# Resonance trapping and the exceptional point for levels sharing one channel

Two decaying levels that feed the same exit channel do not decay independently. Past a critical coupling, one of them lives longer as the coupling grows. This guide derives that result for two levels, extends it to $M$ levels and $K$ channels, and evaluates a random-matrix model. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

A molecule has $M$ quasi-bound levels and $K$ open channels. The premises are:

- $H$ is a real symmetric $M\times M$ matrix, the Hamiltonian of the levels, with any real level shift due to the channels already included.
- $V$ is a real $M\times K$ matrix of couplings, independent of energy. Its elements have the dimension of the square root of an energy.
- The amplitudes $\psi$ of the levels obey $i\hbar\,\dot\psi=H_{\rm eff}\psi$ with
$$H_{\rm eff}=H-\tfrac{i}{2}VV^T .$$

An eigenvalue is written $E=\varepsilon-\tfrac{i}{2}\Gamma$. Its amplitude evolves as $e^{-iEt/\hbar}$, so its probability decays as $e^{-\Gamma t/\hbar}$. Thus $\Gamma$ is the width and $\hbar/\Gamma$ the lifetime. The bare width of level $n$ is $\sum_c V_{nc}^2$.

**Predict:** can any eigenvalue have a negative width?

Differentiate the norm:
$$\frac{d}{dt}\psi^\dagger\psi=\frac{1}{i\hbar}\,\psi^\dagger\big(H_{\rm eff}-H_{\rm eff}^\dagger\big)\psi=-\frac{1}{\hbar}\,\|V^T\psi\|^2 .$$
For a normalised eigenvector $x$, the left side at $t=0$ is $-\Gamma/\hbar$. Hence
$$\Gamma=\|V^Tx\|^2\ge 0 .$$
No width is negative, and a state is long-lived when its amplitudes nearly cancel in every channel.

The sum of the eigenvalues is the trace of $H_{\rm eff}$. Since $H$ has a real trace, the imaginary part gives
$$\sum_{n=1}^{M}\Gamma_n=\operatorname{tr}VV^T=\sum_{n,c}V_{nc}^2 .\tag{1}$$
At fixed $V$, the total width therefore equals the sum of the bare widths, whatever $H$ is. Mixing of the levels redistributes width among the poles and leaves the total unchanged.

## 2. Two levels, one channel

Put the energy zero midway between two levels split by $D\neq0$, and give both the bare width $G>0$:
$$H=\begin{pmatrix}D/2&0\\0&-D/2\end{pmatrix},\qquad V=\begin{pmatrix}\sqrt G\\ \sqrt G\end{pmatrix}.$$
Equal widths fix $V$ up to the signs of its elements. Reversing the sign of a basis state changes the sign of its coupling and leaves the diagonal $H$ as it is, so both elements may be taken positive.

**Predict:** does $VV^T$ contain anything besides the two bare widths?

It does. The shared channel produces off-diagonal elements as large as the diagonal ones:
$$H_{\rm eff}=\begin{pmatrix}D/2-iG/2&-iG/2\\-iG/2&-D/2-iG/2\end{pmatrix}.$$
Separate the common decay from the rest:
$$H_{\rm eff}=-\frac{iG}{2}\mathbb 1+N,\qquad N=\frac12\begin{pmatrix}D&-iG\\-iG&-D\end{pmatrix}.$$
Now square $N$. The off-diagonal elements of the square cancel, and each diagonal element is $\tfrac14\left[D^2+(-iG)^2\right]$. Therefore
$$N^2=\tfrac14\,(D^2-G^2)\,\mathbb 1 .\tag{2}$$
Each eigenvalue of $N$ squares to $\tfrac14(D^2-G^2)$. Since $N$ has zero trace, its two eigenvalues are opposite, and
$$\boxed{E_\pm=-\frac{iG}{2}\pm\frac12\sqrt{D^2-G^2}}\tag{3}$$

**Predict:** what happens to the positions and the widths as $G$ grows from zero at fixed $D$?

*For $G<|D|$* the root is real. Both widths equal $G$, and the positions are separated by $\sqrt{D^2-G^2}$, which is less than $|D|$. The poles approach each other in energy.

*For $G=|D|$* the root vanishes, and both poles lie at $-iG/2$.

*For $G>|D|$* the root is imaginary. Both poles have position zero, and their widths are different.

## 3. What coalesces at $G=|D|$

**Predict:** two eigenvalues are equal. Are there still two independent eigenvectors?

Write $D=sG$ with $s=\pm1$. Equation (2) gives $N^2=0$, while $N\neq0$. A diagonalisable matrix whose eigenvalues are both zero would itself be zero, so $N$ is not diagonalisable. Up to a factor it has one eigenvector,
$$x=\begin{pmatrix}1\\-is\end{pmatrix},\qquad Nx=\frac G2\begin{pmatrix}s-s\\-i+is^2\end{pmatrix}=0 .$$
The eigenvectors have merged together with the eigenvalues. Such a point is called an exceptional point.

The merger changes the decay law. Because $N^2=0$, the exponential series in $N$ stops after its linear term:
$$e^{-iH_{\rm eff}t/\hbar}=e^{-Gt/2\hbar}\left(\mathbb 1-\frac{i t}{\hbar}N\right).$$
Start in the first level and let $\tau=Gt/\hbar$. The amplitudes are
$$\psi(t)=e^{-\tau/2}\begin{pmatrix}1-is\tau/2\\-\tau/2\end{pmatrix}.$$
Adding the squared moduli gives the probability that the molecule has not yet decayed:
$$P(t)=e^{-\tau}\left(1+\frac{\tau^2}{2}\right).\tag{4}$$
The polynomial factor makes this decay non-exponential, although both poles have the same width.

## 4. Beyond the exceptional point

For $G>|D|$, equation (3) gives the widths $\Gamma=-2\operatorname{Im}E$:
$$\Gamma_{\rm broad}=G+\sqrt{G^2-D^2},\qquad \Gamma_{\rm narrow}=G-\sqrt{G^2-D^2}.\tag{5}$$
Their sum is $2G$, as equation (1) requires, and their product is $G^2-(G^2-D^2)=D^2$.

**Predict:** with this sum and this product, how does the narrow width respond to a larger $G$?

Divide the product by the broad width:
$$\Gamma_{\rm narrow}=\frac{D^2}{G+\sqrt{G^2-D^2}} .$$
The denominator increases with $G$, so the narrow width decreases: stronger coupling lengthens the life of this state. This is resonance trapping. For $G\gg|D|$ the root approaches $G$, and
$$\Gamma_{\rm broad}\to2G,\qquad \Gamma_{\rm narrow}\to\frac{D^2}{2G},\tag{6}$$
where each arrow means that the ratio of the two sides tends to 1.

The eigenvectors show the mechanism. In the same limit, $H_{\rm eff}/G$ tends to $-\tfrac i2\begin{pmatrix}1&1\\1&1\end{pmatrix}$, whose eigenvectors are $(1,1)^T$ and $(1,-1)^T$ with distinct eigenvalues $-i$ and $0$. The first combination adds the two decay amplitudes, and the second cancels them. The splitting $D$ mixes the two combinations and so gives the second one its small remaining width.

## 5. $M$ levels and $K$ channels

Let $V=\sqrt\kappa\,W$, with $W$ fixed and $\kappa$ a dimensionless coupling strength. Assume that $K<M$ and that the $K$ columns of $W$ are linearly independent.

**Predict:** how many independent combinations of the $M$ levels are uncoupled from all $K$ channels?

The condition $W^Tx=0$ consists of $K$ independent equations for $M$ amplitudes, so it has $M-K$ independent solutions. Choose an orthonormal basis of this space and call it $Q$. Call an orthonormal basis of the column space of $W$, which has dimension $K$, $P$. In the combined basis,
$$H_{\rm eff}=\begin{pmatrix}H_{PP}-\tfrac{i\kappa}{2}\Omega&H_{PQ}\\H_{QP}&H_{QQ}\end{pmatrix},$$
where $\Omega$ is the $P$ block of $WW^T$. It is positive definite, with eigenvalues $\omega_1,\dots,\omega_K$.

**The broad states.** As $\kappa\to\infty$, $H_{\rm eff}/\kappa$ tends to $-\tfrac i2WW^T$. Eigenvalues are continuous functions of the matrix. Therefore $K$ of them satisfy $E_a/\kappa\to-\tfrac i2\omega_a$, which means $\Gamma_a/\kappa\to\omega_a$. For the other $M-K$ this argument gives $E/\kappa\to0$, which does not yet show that they become narrow.

**The trapped states.** Consider $E$ in a fixed disc that contains all eigenvalues of $H_{QQ}$ in its interior. For large enough $\kappa$ the matrix
$$X=E-H_{PP}+\tfrac{i\kappa}{2}\Omega$$
is invertible throughout the disc, and the block formula for determinants gives
$$\det(E-H_{\rm eff})=\det X\;\det\!\big(E-H_{QQ}-H_{QP}X^{-1}H_{PQ}\big).$$

**Predict:** what does the second factor become when $\kappa\to\infty$?

Since $X^{-1}\to0$ uniformly in the disc, the second factor tends to $\det(E-H_{QQ})$. By Hurwitz's theorem it then has $M-K$ zeros in the disc, and these converge to the real eigenvalues of $H_{QQ}$. Hence $M-K$ widths tend to zero.

To find how fast, expand the inverse:
$$X^{-1}=-\frac{2i}{\kappa}\Omega^{-1}+O(\kappa^{-2}).$$
The trapped poles are thus eigenvalues of
$$H_{QQ}-\frac{2i}{\kappa}H_{QP}\Omega^{-1}H_{PQ}+O(\kappa^{-2}).$$
Assume that the eigenvalues of $H_{QQ}$ are distinct, with normalised real eigenvectors $q_n$. First-order perturbation theory then gives
$$\Gamma_n=\frac4\kappa\,q_n^TH_{QP}\,\Omega^{-1}H_{PQ}\,q_n+O(\kappa^{-2}).\tag{7}$$
Summing over the complete set $q_n$ turns the leading term into a trace. On the column space of $W$, the inverse of $WW^T$ is $W(W^TW)^{-2}W^T$, because multiplying it by $WW^T$ gives the projector $\Pi=W(W^TW)^{-1}W^T$. The total trapped width is therefore, to leading order,
$$S=\frac4\kappa\operatorname{tr}\!\left[(\mathbb 1-\Pi)\,H\,W(W^TW)^{-2}W^TH\right].\tag{8}$$

Check this against two levels. There $\kappa W W^T=VV^T$ gives $\kappa\Omega=2G$, and the element of $H$ between $(1,1)^T/\sqrt2$ and $(1,-1)^T/\sqrt2$ is $D/2$. Equation (7) yields $4(D/2)^2/(2G)=D^2/(2G)$, in agreement with (6).

## 6. Numerical illustration: a random-matrix model of NO₂

Consider NO₂ as a process gas, between collisions. In the model, 12 levels above the dissociation threshold decay into $K=1$ to 5 open channels of NO + O. The number of levels, the energy unit $e=$ 0.1 meV and the coupling strength $\kappa=$ 10 are assumed, so the results belong to the model and are not measured properties of NO₂.

The matrices are filled with reproducible pseudo-random numbers built from the Gaussian transformation of Box and Muller:
$$z(n)=\sqrt{-2\ln\{\sqrt2\,n^3\}}\;\cos(2\pi\sqrt3\,n^3),$$
where $\{\cdot\}$ is the fractional part. With indices starting at 1, set
$$A_{ij}=z\big(M(i-1)+j\big),\qquad w_{ic}=z\big(M^2+M(c-1)+i\big),$$
$$H=\frac e2(A+A^T),\qquad W=\sqrt e\,w .$$
For each $K$, the first $K$ columns of $w$ are used.

**Predict:** for $K=3$, how many states should share the small trapped width?

The answer is $M-K=$ 9. Diagonalising $H_{\rm eff}$ gives the following sums of widths, all in meV.

| $K$ | All states | $K$ broadest | Other $M-K$ | Equation (8) |
|---|---|---|---|---|
| 1 | 4.97 | 4.93 | 0.0441 | 0.0440 |
| 2 | 13.8 | 13.7 | 0.0613 | 0.0615 |
| 3 | 28.0 | 27.9 | 0.0916 | 0.0914 |
| 4 | 44.3 | 44.2 | 0.128 | 0.125 |
| 5 | 62.8 | 62.7 | 0.130 | 0.128 |

In every row, each of the $M-K$ trapped widths lies below the smallest of the $K$ broad widths. Each also lies below the mean width, which is the total divided by $M$. A single statistical rate, obtained by giving every level the mean width, would therefore overestimate the decay rate of every trapped state.

For $K=1$ the broad state has a lifetime of 134 fs, while the shortest-lived trapped state has 35.3 ps.

**Predict:** if the coupling is reduced, does the summed width of the 11 narrowest states rise or fall?

With $K=1$ and an assumed weaker coupling $\kappa=$ 0.2, that sum is 0.0733 meV. At $\kappa=$ 10 it is 0.0441 meV. Here the weaker coupling gives the larger sum: as $\kappa$ rises from the first value to the second, the total width grows in proportion to $\kappa$, yet the 11 narrowest states together lose width to the single broad one.

The summed width of the 11 narrowest states first rises with the coupling and then falls, approaching equation (8) at strong coupling, while the total width keeps growing. The plot shows these sums against $\kappa$ for the same random matrices, with $K=1$, $M=$ 12 and $e=$ 0.1 meV held fixed.

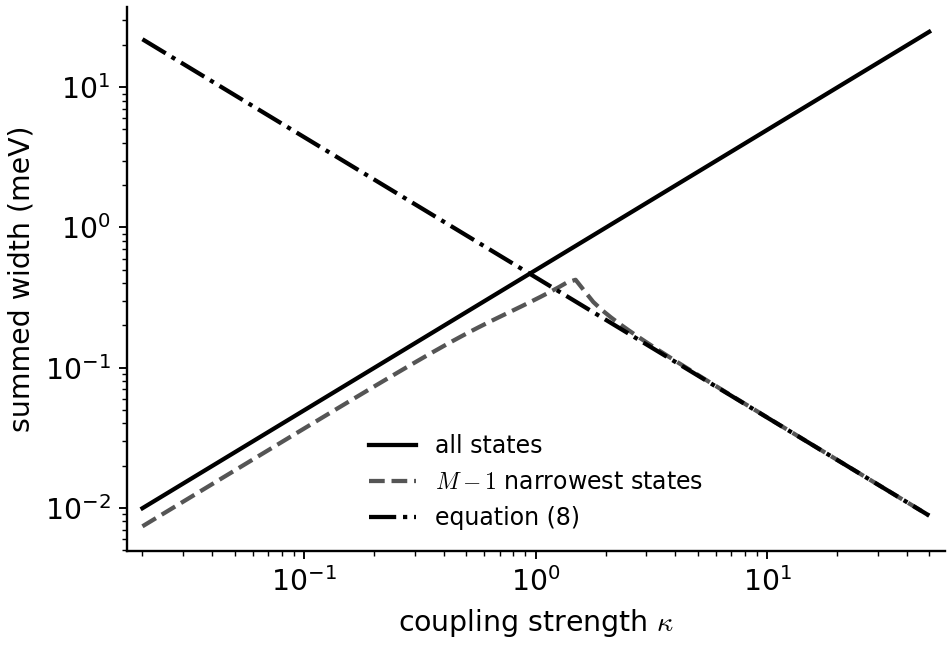

